# Image-force correction to the Fowler–Nordheim exponent

An electron tunnelling from a gate electrode into a dielectric is attracted by the charge it induces in the electrode. The attraction lowers and narrows the triangular barrier. It changes the tunnelling exponent from $B/F$ to $v(f)\,B/F$, where $F$ is the field and $v$ is a function of one dimensionless variable $f$.

## 1. Premises

SI units are used, and $q>0$ is the elementary charge. Energies, including the barrier height $\phi$, are in joules in all formulas.

- **P1, emitter.** A plane, perfectly screening metal fills $x<0$, at zero temperature. Energies are measured from its Fermi level. It supplies electrons at all energies below that level and all parallel wave vectors $\mathbf k$ that contribute to the current.
- **P2, barrier.** A homogeneous, uncharged dielectric fills $0<x<L$, with no interface layer. Without the image term its conduction-band edge is $\phi-qFx$. Here $F>0$ is the magnitude of the uniform applied field inside the dielectric, and $\phi$ includes any interface dipole.
- **P3, band.** The dielectric has one isotropic parabolic band of mass $m$, continued to imaginary wave vector below its edge. Total energy and $\mathbf k$ are conserved.
- **P4, image.** The electron interacts with its classical image in the emitter. Images in the second electrode are left out. The interaction is screened by a constant permittivity $\varepsilon$, which includes the polarisation fast enough to follow the electron during its transit and excludes slower polarisation. Section 7 defines the transit time.
- **P5, transmission.** Let $M(x)$ be the potential energy minus the energy of motion along $x$, positive between the turning points $x_1<x_2$. The transmission probability has the WKB form with unit prefactor,

$$D=e^{-G},\qquad G=\frac{2}{\hbar}\int_{x_1}^{x_2}\sqrt{2mM(x)}\,dx,\qquad G\gg1. \tag{1}$$

- **P6, Fowler–Nordheim regime.** The electron emerges inside the dielectric, $x_2<L$, and the states it enters are empty.

## 2. The barrier

A charge $-q$ at $x$ leaves the metal surface an equipotential if an image $+q$ is placed at $-x$. The two are $2x$ apart, so the force on the electron along $x$ is $-q^2/[4\pi\varepsilon(2x)^2]$. With the zero of the interaction at infinity, its energy is

$$W(x)=-\int_x^\infty\frac{q^2\,dx'}{16\pi\varepsilon x'^2}=-\frac{q^2}{16\pi\varepsilon x}.$$

An electron at the Fermi level with $\mathbf k=0$ therefore meets the barrier

$$M(x)=\phi-qFx-\frac{q^2}{16\pi\varepsilon x}. \tag{2}$$

Setting $dM/dx=0$ puts the top at $x_m=\sqrt{q/(16\pi\varepsilon F)}$. There the last two terms of (2) are equal, and together they lower the top by

$$\Delta\phi=\sqrt{\frac{q^3F}{4\pi\varepsilon}}.$$

Define the scaled field

$$f=\left(\frac{\Delta\phi}{\phi}\right)^2=\frac{q^3F}{4\pi\varepsilon\phi^2}. \tag{3}$$

The top lies at $M(x_m)=\phi\,(1-\sqrt f)$. A barrier exists at the Fermi level for $f<1$, which is taken from here on.

## 3. Scaling the exponent

Measure distance in units of the width of the triangular barrier, $x=\xi\,\phi/(qF)$. By (3) the image term becomes $-\phi f/(4\xi)$, so

$$M=\phi\left(1-\xi-\frac{f}{4\xi}\right).$$

The turning points solve $\xi^2-\xi+f/4=0$. With $r=\sqrt{1-f}$ the roots are

$$a=\frac{1+r}{2},\qquad b=\frac{1-r}{2},\qquad a+b=1,\qquad ab=\frac f4,$$

and $x_1=b\phi/(qF)$, $x_2=a\phi/(qF)$.

In (1), the square root supplies a factor $\sqrt{2m\phi}$ and $dx$ supplies $\phi/(qF)$. Hence

$$G=v(f)\,\frac BF,\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}, \tag{4}$$

$$v(f)=\frac32\int_b^a\sqrt{1-\xi-\frac{f}{4\xi}}\;d\xi. \tag{5}$$

The factor $3/2$ normalises $v$. At $f=0$ the integral is $\int_0^1\sqrt{1-\xi}\,d\xi=2/3$, so $v(0)=1$ and $G_0=B/F$ is the exponent of the triangular barrier. At $f=1$ the turning points merge and $v(1)=0$.

The permittivity enters (4) through $f$ and nowhere else. The mass enters through $B$ and does not affect $v$.

## 4. Closed form of $v$

Put $P(\xi)=(a-\xi)(\xi-b)=\xi-\xi^2-f/4$ and define

$$I_n=\int_b^a\frac{\xi^n\,d\xi}{\sqrt{\xi P}}.$$

The integrand of (5) is $\sqrt{P/\xi}=P/\sqrt{\xi P}$, so

$$v=\frac32\left(I_1-I_2-\frac f4I_0\right).$$

**Eliminate $I_2$.** The function $\sqrt{\xi P}$ vanishes at both limits, so its derivative

$$\frac{d}{d\xi}\sqrt{\xi P}=\frac{2\xi-3\xi^2-f/4}{2\sqrt{\xi P}}$$

integrates to zero. This gives $3I_2=2I_1-(f/4)I_0$, and therefore

$$v=\frac12I_1-\frac f4I_0. \tag{6}$$

**Evaluate $I_0$ and $I_1$.** Substitute

$$\xi=a\,(1-\mu\sin^2\theta),\qquad \mu=\frac{a-b}{a}=\frac{2r}{1+r}.$$

As $\theta$ runs from $0$ to $\pi/2$, $\xi$ runs from $a$ to $b$. Also $P=(a-b)^2\sin^2\theta\cos^2\theta$, so $d\xi/\sqrt P=-2\,d\theta$. The complete elliptic integrals, written with the parameter $\mu$ (the square of the modulus), are

$$K(\mu)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-\mu\sin^2\theta}},\qquad E(\mu)=\int_0^{\pi/2}\sqrt{1-\mu\sin^2\theta}\;d\theta.$$

Thus $I_0=(2/\sqrt a)\,K$ and $I_1=2\sqrt a\,E$. Insert these in (6) and use $f/(2a)=2b=1-r$:

$$v(f)=\sqrt{\frac{1+r}{2}}\,\Big[E(\mu)-(1-r)K(\mu)\Big]. \tag{7}$$

**Derivative.** Differentiate (5) under the integral sign. The moving limits contribute nothing, because the integrand vanishes there:

$$v'(f)=-\frac{3}{16}I_0=-\frac{3K(\mu)}{8\sqrt a}. \tag{8}$$

This is negative, so $v$ falls monotonically from 1 to 0. The image term reduces the exponent throughout $0<f<1$.

## 5. An elementary formula

**Small $f$.** Here $a=1+O(f)$ and $1-\mu=b/a=f/(4a^2)$. The known limit $K\to\ln(4/\sqrt{1-\mu})$ for $\mu\to1$ gives $K=\ln(8/\sqrt f)+O(f\ln f)$. Then (8) becomes

$$v'=-\frac{9}{8}\ln2+\frac3{16}\ln f+O(f\ln f).$$

Integrate from $v(0)=1$:

$$v=1-\left(\frac{9}{8}\ln2+\frac3{16}\right)f+\frac3{16}f\ln f+O(f^2\ln f). \tag{9}$$

The top of the barrier drops by the fraction $\sqrt f$, whereas the exponent drops by a fraction of order $f\ln(1/f)$.

**Near $f=1$.** Here $a\to1/2$, $\mu\to0$ and $K\to\pi/2$, so (8) gives

$$v'(1)=-\frac{3\sqrt2\,\pi}{16}. \tag{10}$$

**Interpolation.** Keep the three functions that appear in (9), namely $1$, $f$ and $f\ln f$, and fix their coefficients from the ends of the interval. The conditions $v(0)=1$ and $v(1)=0$ leave the family $1-f+c\,f\ln f$. Its slope at $f=1$ is $c-1$. Matching this to (10) gives $c=1-3\sqrt2\,\pi/16$, which equals 0.1670. Rounding $c$ to $1/6$ yields

$$v(f)\approx v_a(f)=1-f+\frac f6\ln f. \tag{11}$$

Equation (11) is an interpolation over the whole interval and differs from the truncated series (9). Its coefficients are 1 and $1/6$, where the series has 0.9673 and $3/16$.

Its error follows from comparison with (7):

| $f$ | $v$ from (7) | $v_a$ from (11) | $v_a-v$ |
|---|---|---|---|
| 0.01 | 0.9817 | 0.9823 | 0.0006 |
| 0.1 | 0.8594 | 0.8616 | 0.0022 |
| 0.4 | 0.5372 | 0.5389 | 0.0017 |
| 0.8 | 0.1700 | 0.1702 | 0.0003 |

The largest difference, located numerically, is 0.0024, at a scaled field of 0.18. By (4), using $v_a$ multiplies the transmission by $\exp[-(v_a-v)B/F]$, so the error in $v$ is weighted by $G_0$.

## 6. Current density

Take an electron at depth $u$ below the Fermi level, with parallel wave vector $\mathbf k$. By P3, its parallel motion in the dielectric takes up the energy $w_\parallel=\hbar^2k^2/(2m)$. It meets the barrier (2) with $\phi$ replaced by $\phi+w$, where $w=u+w_\parallel$. Write its exponent as $G(\phi+w)$.

By the Landauer formula, each transverse mode carries a current $qD/(\pi\hbar)$ per unit energy, both spins included. The number of modes per unit area is $d^2k/(2\pi)^2$, which becomes $m\,dw_\parallel/(2\pi\hbar^2)$ after the angular integration. By P1 and P6 the initial states are full and the final states empty, so

$$J=\frac{qm}{2\pi^2\hbar^3}\int_0^\infty\!du\int_0^\infty\!dw_\parallel\,e^{-G(\phi+u+w_\parallel)}=\frac{qm}{2\pi^2\hbar^3}\int_0^\infty w\,e^{-G(\phi+w)}\,dw. \tag{12}$$

The last step uses the fact that, at fixed $w$, $u$ runs from $0$ to $w$.

Expand to first order, $G(\phi+w)\approx G+w/d$. Since $B\propto\phi^{3/2}$ and $f\propto\phi^{-2}$,

$$\frac1d=\frac{\partial G}{\partial\phi}=\frac{3B}{2F\phi}\,t(f)=\frac{2\sqrt{2m\phi}}{\hbar qF}\,t(f),\qquad t=v-\frac43fv'. \tag{13}$$

On inserting (6) and (8), the terms in $I_0$ cancel:

$$t=\frac12I_1=\sqrt a\,E(\mu).$$

Because $v'<0$, we have $t>v$ and hence $d/\phi<2/(3G)$. For $G\gg1$ the integrand of (12) is thus confined to $w\ll\phi$, which justifies the expansion. The integral equals $d^2e^{-G}$, and the mass cancels from the prefactor:

$$\boxed{J=\frac{q^3F^2}{16\pi^2\hbar\,\phi\,t(f)^2}\,\exp\!\left[-v(f)\,\frac BF\right]} \tag{14}$$

Setting $v=t=1$ gives the current $J_0$ through the triangular barrier.

The next term of the expansion is readily found at $f=0$. With $y=w/d$, the exponent is $G_0+y+y^2/(6G_0)+\dots$ The mean of $y^2$ under the weight $ye^{-y}$ is 6, so this term changes the current by the fraction $-1/G_0$.

Equation (14) holds under P1–P6, with $0<f<1$, $vB/F\gg1$ and $qFL>a\phi$. The last condition is $x_2<L$.

## 7. Consequences

**Slope.** Since $f\propto F$, differentiating (14) gives

$$\frac{d\ln(Jt^2/F^2)}{d(1/F)}=-s(f)\,B,\qquad s=v-fv'.$$

The exponent is scaled by $v$, but the slope against $1/F$ is scaled by $s$, which exceeds $v$. From (11), $v_a'=-5/6+(\ln f)/6$, and the corresponding elementary forms are

$$s_a=1-\frac f6,\qquad t_a=1+\frac f9-\frac f{18}\ln f.$$

Of the three factors plotted against the scaled field $f$, only $v$ falls to zero as the top of the barrier approaches the Fermi level. Over the same interval $s$ falls from 1 only to 0.83 and $t$ rises to 1.11, so the image term changes the exponent much more than the slope. The elementary forms $v_a$, $s_a$ and $t_a$ lie almost on top of the elliptic forms throughout.

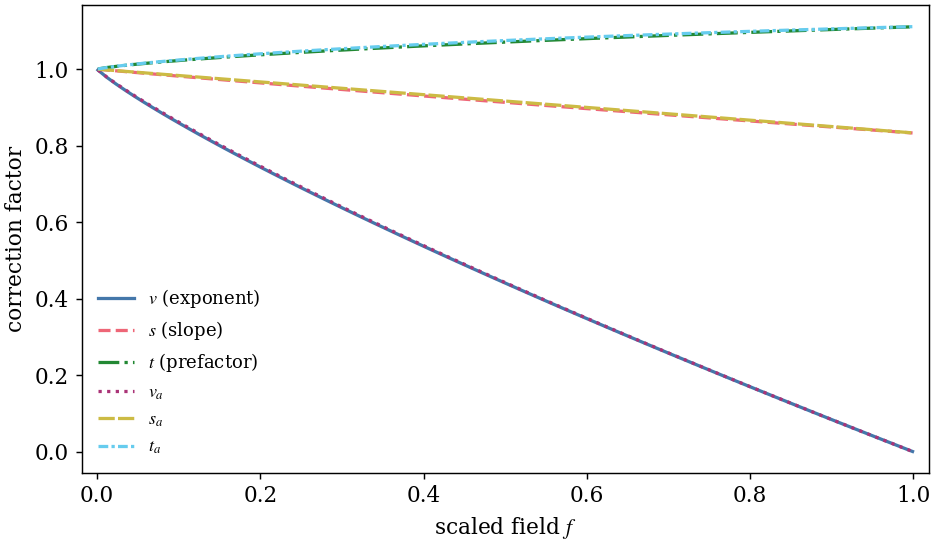

**Enhancement.** The product $\eta=fB/F$ is independent of the field. With (11),

$$e^{-v_aB/F}=e^{\eta}\,f^{-\eta/6}\,e^{-B/F},\qquad \eta=\frac{q^2}{3\pi\hbar\varepsilon}\sqrt{\frac{2m}{\phi}}.$$

In this approximation the image term multiplies the transmission by a constant and by the power $F^{-\eta/6}$.

**Transit time.** Under the barrier the velocity is imaginary, with magnitude $\sqrt{2M/m}$. Define the transit time as the integral of $dx$ divided by this magnitude. Differentiating (1) with respect to $\phi$ produces the same integral, so by (13)

$$\tau=\int_{x_1}^{x_2}\sqrt{\frac{m}{2M}}\,dx=\frac\hbar2\frac{\partial G}{\partial\phi}=\frac{\sqrt{2m\phi}}{qF}\,t(f). \tag{15}$$

In P4, $\varepsilon$ contains the polarisation that responds within $\tau$. Slower polarisation still responds to the steady bias, and that response is already contained in $F$.

## 8. Illustration: a model TaN/ZrO₂ gate at 3 MV/cm

Electrons are injected from the TaN gate into the ZrO₂, in which the field is 3 MV/cm. The following parameters are assumed, and the results belong to this zero-temperature model, not to the real materials:

- barrier height $\phi$ = 2.0 eV;
- tunnelling mass $m$ = 0.3 free-electron masses;
- transit permittivity $\varepsilon/\varepsilon_0$ = 4;
- thickness $L$ = 20 nm.

**Triangular barrier.** Equation (4) gives $B$ = 105.8 MV/cm and $G_0$ = 35.27. The width $\phi/(qF)$ is 6.67 nm, and $J_0$ = 3.32 × 10⁻⁹ A/cm².

**Barrier with the image term.** Equation (3) gives $f$ = 0.0270, and the top is lowered by 0.329 eV. The turning points are at 0.0453 nm and 6.62 nm, so $f<1$ and $x_2<L$ are both satisfied. By (15), the assumed $\varepsilon$ stands for the polarisation that responds within 8.8 fs.

| Quantity | Elliptic forms | Elementary forms |
|---|---|---|
| $v$ | 0.9555 | 0.9567 |
| $t$ | 1.0081 | 1.0084 |
| $s$ | 0.9950 | 0.9955 |
| $vB$ (MV/cm) | 101.1 | 101.2 |
| $G$ | 33.71 | 33.75 |
| $J$ (A/cm²) | 1.57 × 10⁻⁸ | 1.50 × 10⁻⁸ |

The condition $G\gg1$ is met. The elementary forms give a current 4.2% below that of the elliptic forms. Numerical integration of (12), without the expansion in $w$, gives a current 2.6% below (14), close to the estimate $1/G_0$ = 2.8%.

**Effect of the image term.** It lowers the top of the barrier by 16%, the exponent by 4.4% and the magnitude of the slope by 0.50%. Because the change in $v$ is multiplied by $G_0$, the current rises by a factor $J/J_0$ = 4.7.